End-site energy and the effective width of a tight-binding film

Student: A single-band film of N layers with spacing a, site energy E0 and nearest-neighbour hopping t > 0 has the levels E_n = E0 − 2t cos(nπ/(N + 1)). My model InGaAs sheet is 6 nm thick and carries 30 grid points. I set a = L/N, put in the numbers, and I'm finished. What is left to assume?

Lecturer: That the two end points have the same site energy as the interior ones. An interior row of the eigenvalue problem reads

E0 ψ_j − t(ψ_{j−1} + ψ_{j+1}) = E ψ_j.

Row 1 has no ψ_0. If its site energy is E0, it equals an interior row with ψ_0 = 0. The other end likewise gives ψ_{N+1} = 0. The solution sin(jθ), with E = E0 − 2t cos θ, then needs (N + 1)θ = nπ. So the effective width (N + 1)a comes from the end rows.

Student: My points sit at the centres of N equal cells, and the hard walls are the outer cell faces, so Na = L. The wall is a/2 beyond the last point, while your zero is a full a beyond it. But that concerns two diagonal entries out of 30. Why should I care?

Lecturer: Let's derive what they do. Give both end points the site energy E0 + U, with u = U/t ≥ 0. Row 1 becomes

(E0 + U)ψ_1 − tψ_2 = E ψ_1.

Compare it with the interior row continued to j = 1. The two agree if ψ_0 = −uψ_1.

Student: And which u belongs to my walls?

Lecturer: Require the straight line between ψ_0 and ψ_1 to vanish halfway, at the cell face. That gives ψ_0 = −ψ_1, so u = 1 and U = t. Your uniform diagonal has u = 0.

Student: Then sin(jθ) no longer fits the end row.

Lecturer: Shift its phase: ψ_j = sin(jθ + δ). The interior rows still give E = E0 − 2t cos θ. The end condition sin δ = −u sin(θ + δ) gives

tan δ = −u sin θ/(1 + u cos θ).

The film is mirror symmetric, so the other end is satisfied when

(N + 1)θ + 2δ = nπ.

For fixed n and u and large N, θ is small and δ ≈ −uθ/(1 + u). Hence

θ ≈ nπ/(N + 1 − 2u/(1 + u)).

The effective width is no longer (N + 1)a but

W = [N + 1 − 2u/(1 + u)]a.

Student: I want the change in energy, not in width.

Lecturer: Measure energy from the band bottom: ε = E − (E0 − 2t) = 2t(1 − cos θ). To leading order ε = tθ², so it scales as 1/W². The first correction in 1/(N + 1) is

Δε/ε = 4u/[(1 + u)(N + 1)].

Student: I object. First-order perturbation theory gives me something else. The normalised state has weight (2/(N + 1)) sin²θ on each end point, with θ = nπ/(N + 1). Two ends shifted by U raise the level by (4U/(N + 1)) sin²θ. Divide by tθ² and I get 4u/(N + 1), without your factor 1 + u.

Lecturer: Your result is the part linear in u, and the two agree for u ≪ 1. Your walls have u = 1. There the linear formula gives 4/(N + 1), twice the correct leading term 2/(N + 1). The raised site energy pushes the wave function off the end points, and the factor 1/(1 + u) accounts for that.

u = U/t runs along the horizontal axis, with N = 30 and n = 1 held fixed, and the curves give Δε/ε from the full cosines, from the leading term and from your linear formula. All three agree at small u. By u = 1 the linear formula lies far above the full result, while the leading term stays close to it.

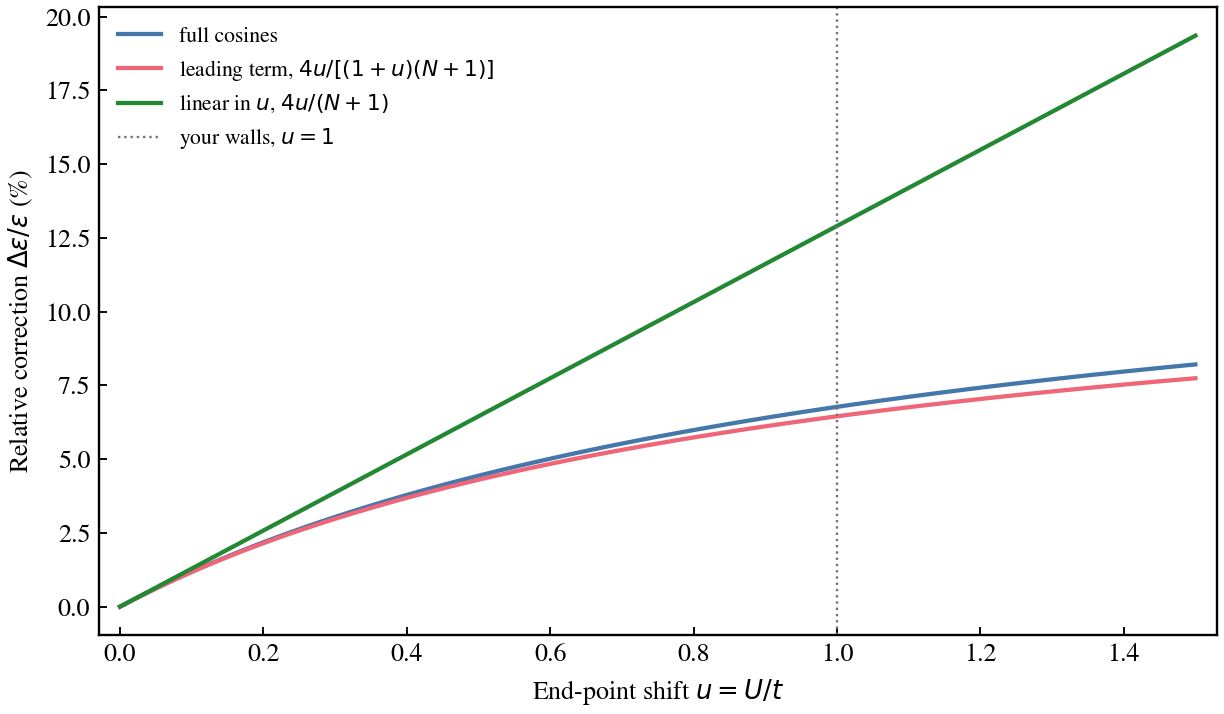

Student: Fine. How large is it for my sheet?

Lecturer: The spacing is 0.200 nm. Take an assumed effective mass of 0.045 electron masses, with t = ħ²/(2ma²). For n = 1:

Uniform diagonal: ε = 217.2 meV
End points raised by t: ε = 231.9 meV
Difference: 14.7 meV
Relative correction, leading term: 6.45 %
Relative correction, full cosines: 6.77 %

The relative values do not depend on the assumed mass.

Student: And the error of the effective-mass model, which I was worried about in the first place?

Lecturer: With a uniform diagonal, the effective-mass energy at width (N + 1)a is tθ² with θ = nπ/(N + 1). It is too high, relative to the lattice level, by θ²/12 to leading order. For n = 1 that is 0.0856 %. The end-point correction is 75 times as large.

Student: So does the error formula survive once I raise the end points?

Lecturer: Yes, with the new width. At u = 1 the phase is δ = −θ/2, so θ = nπ/N and

E_n = E0 − 2t cos(nπ/N).

The effective-mass energy at width Na = L is then too high by (1/12)(nπ/N)² to leading order.

Student: Could I keep the uniform diagonal instead?

Lecturer: Yes, if you move the points. Put the walls one full spacing beyond the end points and set a = L/(N + 1). Then ψ_0 = ψ_{N+1} = 0 holds at the walls, and the original formula has the width L.